IDEAL LATTICE GAS AND IDEAL TWO-DIMENSIONAL GAS AS ADSORBATES

1. Premises and conventions

An ideal gas of molecules of mass m, at temperature T and pressure p, is in equilibrium with molecules held on a surface. Adsorbed molecules do not interact with one another, apart from the rule that a site holds at most one of them. Numbers of molecules and sites are large. Free translation is classical, with division by N! for identical molecules.

Energies are counted from a gas molecule at rest in its internal ground state. Each partition function q is counted from the lowest state of its own set, so zero-point energies belong to the binding energies. The thermal wavelength is Λ = h/√(2πmkT), and q_int is the internal partition function of a gas molecule.

Lattice gas: N molecules occupy M identical sites, each of area a, and θ = N/M. The lowest state of a bound molecule lies at −E_s. The factor q_site contains all modes of a molecule bound to one site.

Mobile film: N molecules move freely over an area A, and n = N/A. The lowest state of a film molecule lies at −E_f. The factor q_z belongs to motion normal to the surface, and q_int,ads to the internal modes in the film.

2. Results

Chemical potential of the gas:

(1) μ_gas = kT ln[pΛ³/(kT q_int)]

Localised adsorption without dissociation:

(2) θ/(1 − θ) = Kp, with K = (Λ³/kT)(q_site/q_int) exp(E_s/kT)

Localised adsorption of a homonuclear diatomic molecule as two atoms:

(3) θ/(1 − θ) = [(pΛ³/kT)(q_at²/q_int) exp(E_d/kT)]^(1/2)

Here θ is the fraction of sites holding an atom, q_at is the partition function of one bound atom, and E_d is the energy released when one molecule becomes two bound atoms in their lowest states. Λ still belongs to the molecule.

Mobile film:

(4) n = (pΛ/kT)(q_z q_int,ads/q_int) exp(E_f/kT)

Configurational entropy of the lattice gas, in its integral form per molecule and in its differential form:

(5) s_int = S_c/N = −k{ln θ + [(1 − θ)/θ] ln(1 − θ)}

(6) s_dif = (∂S_c/∂N)_M = k ln[(1 − θ)/θ]

Translational entropy of the film, in the same two forms:

(7) S_t/N = k{2 + ln[A/(NΛ²)]}

(8) (∂S_t/∂N)_(T,A) = k{1 + ln[A/(NΛ²)]}

The differential entropy enters the chemical potential. Putting the integral entropy in its place changes the isotherm.

3. Model of N₂ on MgO(100)

The molecule has the mass of N₂, entered as 28.0 amu, and the surface is a square lattice of equal sites. The conditions are T = 80 K and p = 0.5 Pa. The following parameters are assumed: site area a = 0.09 nm², binding energies E_s = 150 meV and E_f = 120 meV, two equal in-plane harmonic modes of 40 cm⁻¹ for a bound molecule, and a normal harmonic mode of 80 cm⁻¹ in both models. The internal modes are assumed to be unchanged by adsorption. The numbers below are therefore results of this model.

A harmonic mode of wavenumber ν has q = 1/[1 − exp(−hcν/kT)]. With q_x for one in-plane mode, q_site = q_x² q_z q_int, and q_int cancels from K. The model gives:

Λ = 0.0369 nm
q_x = 1.95, q_z = 1.31
K = 0.638 Pa⁻¹
Kp = 0.319

4. Wrong attempt: the isotherm obtained here is false

The task is to find θ at the stated pressure.

(W1) The N molecules can be placed on the M sites in W = M!/[N!(M − N)!] ways. Stirling's formula gives S_c = k ln W = −kM[θ ln θ + (1 − θ) ln(1 − θ)].

(W2) Division by N gives the entropy per molecule, s_int = −k{ln θ + [(1 − θ)/θ] ln(1 − θ)}.

(W3) The chemical potential is taken as the free energy per molecule: μ_ads = −E_s − kT ln q_site − T s_int.

(W4) Equating this to μ_gas gives

θ(1 − θ)^((1 − θ)/θ) = Kp.

(W5) For Kp = 0.319 the numerical root is θ = 0.592.

This is the wrong answer. Equation (2) gives θ = 0.242 for the same model and the same pressure.

5. The symptom

Call the left side of W4 g(θ). Its logarithm has the derivative

d ln g/dθ = −ln(1 − θ)/θ²,

which is positive for 0 < θ < 1. The function rises from 0 at θ → 0 to 1 at θ → 1. Two contradictions follow.

First, W4 predicts a full surface at Kp = 1 and has no solution for Kp > 1. A single site shows that this cannot be right. Its empty state has weight 1. Its occupied states have the total weight

exp(μ_gas/kT) q_site exp(E_s/kT) = Kp.

At Kp = 1 the two weights are equal, so the site is occupied with probability 1/2. In the model this point lies at p = 1.57 Pa. At 2 Pa, where Kp = 1.28, W4 has no root, while the weights give the coverage 0.560.

Second, the limit of low coverage is wrong. As θ → 0, [(1 − θ)/θ] ln(1 − θ) → −1, so g(θ) → θ/e. W4 then gives θ → eKp. The weights of a single site give θ = Kp/(1 + Kp) → Kp. A factor e remains even when the molecules are too dilute to compete for sites.

6. The faulty line

W1 and W2 are correct. The fault is in W3. Equilibrium with the gas compares the free energy before and after one molecule is transferred, which requires

μ_ads = (∂F/∂N)_(T,M),

whereas W3 uses F/N. The terms −N E_s and −NkT ln q_site are linear in N, so division and differentiation give the same result for them. The configurational term is not linear in N at fixed M, and there the two operations differ.

Four sites show the difference. For N = 0, 1, 2, 3, 4 the numbers of arrangements are 1, 4, 6, 4, 1. Adding the third molecule reduces the number from 6 to 4, so the entropy changes by k ln(2/3), which is negative. The entropy per molecule after this step is (k/3) ln 4, which is positive. The first quantity describes the transfer of the third molecule; the second is an average over all three.

For a large lattice the same relation reads

s_int(θ) = (1/θ) ∫₀^θ s_dif(θ′) dθ′.

Since s_dif falls as θ rises, its average over the filling from 0 to θ exceeds its value at θ. Subtracting (6) from (5) gives the excess:

(9) s_int − s_dif = −(k/θ) ln(1 − θ) > 0.

7. Mended derivation

Gas. For N_g molecules in volume V, the partition function is Z = (V q_int/Λ³)^(N_g)/N_g!. With Stirling's formula,

F = −N_g kT{ln[V q_int/(N_g Λ³)] + 1}.

Differentiation with respect to N_g gives μ_gas = kT ln[N_g Λ³/(V q_int)]. Substituting N_g/V = p/kT gives (1).

Lattice gas. The partition function is

Z = W(N) [q_site exp(E_s/kT)]^N.

Adding one molecule changes the number of arrangements by the factor

W(N + 1)/W(N) = (M − N)/(N + 1) → (1 − θ)/θ

for large M and N. Its logarithm times k is s_dif, which proves (6). The chemical potential is therefore

(10) μ_ads = −E_s − kT ln q_site + kT ln[θ/(1 − θ)].

This replaces W3. Setting μ_ads = μ_gas and taking exponentials gives

θ/(1 − θ) = [pΛ³/(kT q_int)] q_site exp(E_s/kT),

which is (2). Solved for the coverage, it reads θ = Kp/(1 + Kp), in agreement with the weights of a single site.

The term missing from W3 also has a mechanical meaning. F is homogeneous of first degree in N and M, so Euler's theorem gives F = Nμ_ads + M(∂F/∂M)_(T,N). Define the spreading pressure by φ = −(1/a)(∂F/∂M)_(T,N). Differentiating the configurational term gives φa = −kT ln(1 − θ), and hence

μ_ads = F/N + φa/θ.

The last term is T(s_int − s_dif) from (9). The wrong attempt omitted this term, the spreading pressure times the area per molecule.

Dissociative adsorption. Equilibrium between one gas molecule and two bound atoms requires μ_gas = 2μ_at. Each bound atom carries the energy −E_d/2, so (10) becomes

μ_at = −E_d/2 − kT ln q_at + kT ln[θ/(1 − θ)].

Doubling this, equating it to μ_gas and taking exponentials gives the square of (3). The positive root is (3), and the pressure enters as √p.

Mobile film. Integration over two momentum components gives the factor A/Λ² for one molecule. Hence

Z = [(A/Λ²) q_z q_int,ads exp(E_f/kT)]^N/N!,

and differentiation of −kT ln Z with respect to N gives

μ_film = −E_f + kT ln[nΛ²/(q_z q_int,ads)].

Equating this to μ_gas leaves Λ³/Λ² = Λ on the right and gives (4).

The translational part of the free energy is F_t = −NkT{ln[A/(NΛ²)] + 1}. Since 1/Λ² is proportional to T, S_t = −(∂F_t/∂T)_(N,A) acquires one further Nk from the logarithm. This gives (7). Differentiating N times (7) with respect to N at fixed A and T lowers the 2 to 1 and gives (8).

8. Size of the error in the model

At fixed pressure. At 0.5 Pa the wrong coverage is 0.592 and the right one is 0.242. The wrong value is larger by the factor 2.45.

The wrong isotherm lies above the right one at every pressure shown, and it approaches a full surface while the right coverage is still below one half. The curves give θ from W4 and from (2) against p, at T = 80 K with E_s = 150 meV, in-plane modes of 40 cm⁻¹ and a normal mode of 80 cm⁻¹.

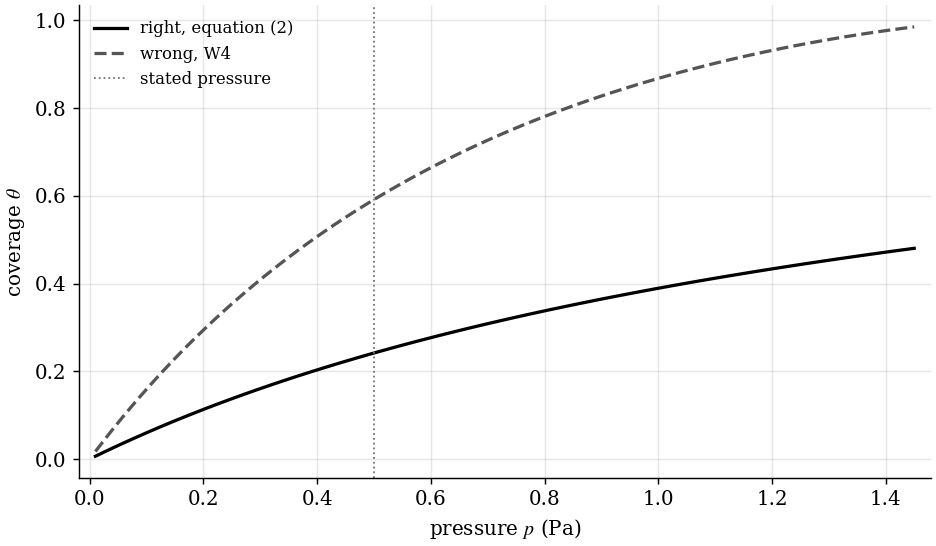

At fixed coverage. Dividing g(θ) by θ/(1 − θ) gives the ratio of the pressures that the two isotherms assign to one coverage:

(11) p_wrong/p_right = (1 − θ)^(1/θ).

This ratio does not depend on the binding energy or on the partition functions. It tends to 1/e as θ → 0, equals 1/4 at half coverage, and tends to 0 as θ → 1.

In the binding energy. If E_s is deduced from a known pair of p and θ, the wrong isotherm gives a value too small by

(12) ΔE = −(kT/θ) ln(1 − θ).

At 80 K the errors are:

θ = 0.1: s_int/k = 3.25; s_dif/k = 2.20; p_wrong/p_right = 0.349; ΔE = 7.26 meV
θ = 0.5: s_int/k = 1.39; s_dif/k = 0; p_wrong/p_right = 0.250; ΔE = 9.56 meV
θ = 0.9: s_int/k = 0.36; s_dif/k = -2.20; p_wrong/p_right = 0.0774; ΔE = 17.6 meV

The differential entropy changes sign at half coverage, where adding a molecule begins to reduce the number of arrangements. The integral entropy per molecule stays positive for 0 < θ < 1, because W > 1 there.

The same slip in the film. Using (7) in place of (8) lowers μ_film by kT, so the calculated density becomes e times the right one at every pressure. The right density is n = 0.794 nm⁻², and the slip gives 2.16 nm⁻². A binding energy deduced from the density would be too small by kT = 6.89 meV.

9. The two adsorbates compared

With the right chemical potentials, the lattice gas saturates at θ = 1, while the density of the ideal film stays proportional to p. At low pressure both obey a linear law. With equal normal and internal modes, the ratio of their densities is

(13) θ/(na) → (q_x²Λ²/a) exp[(E_s − E_f)/kT].

The first factor compares the thermally accessible in-plane states of a bound molecule with those of a free molecule on the area of one site. The second contains the difference in binding energy. In the model the first factor is 0.0575 and the second is 77.6. Their product is 4.46, so the lattice gas is the denser adsorbate in this limit.

At the stated pressure the film has nΛ² = 0.00108 and the translational entropy S_t/N = 8.83 k. A comparison of entropies must include the in-plane vibrations of the bound molecule. With w = hcν/kT, each in-plane mode contributes

s_v = k{w/[exp(w) − 1] − ln[1 − exp(−w)]}.

This contribution is linear in N, so its integral and differential forms per molecule coincide. At equal density, n = θ/a, the differential entropy of the film exceeds that of the lattice gas by

(14) Δs = k[1 + ln(a/Λ²) − ln(1 − θ)] − 2s_v.

For θ → 0 the model gives Δs = 2.49 k. The excess grows with θ through −k ln(1 − θ), because occupied sites restrict the lattice gas while the ideal film has no excluded area.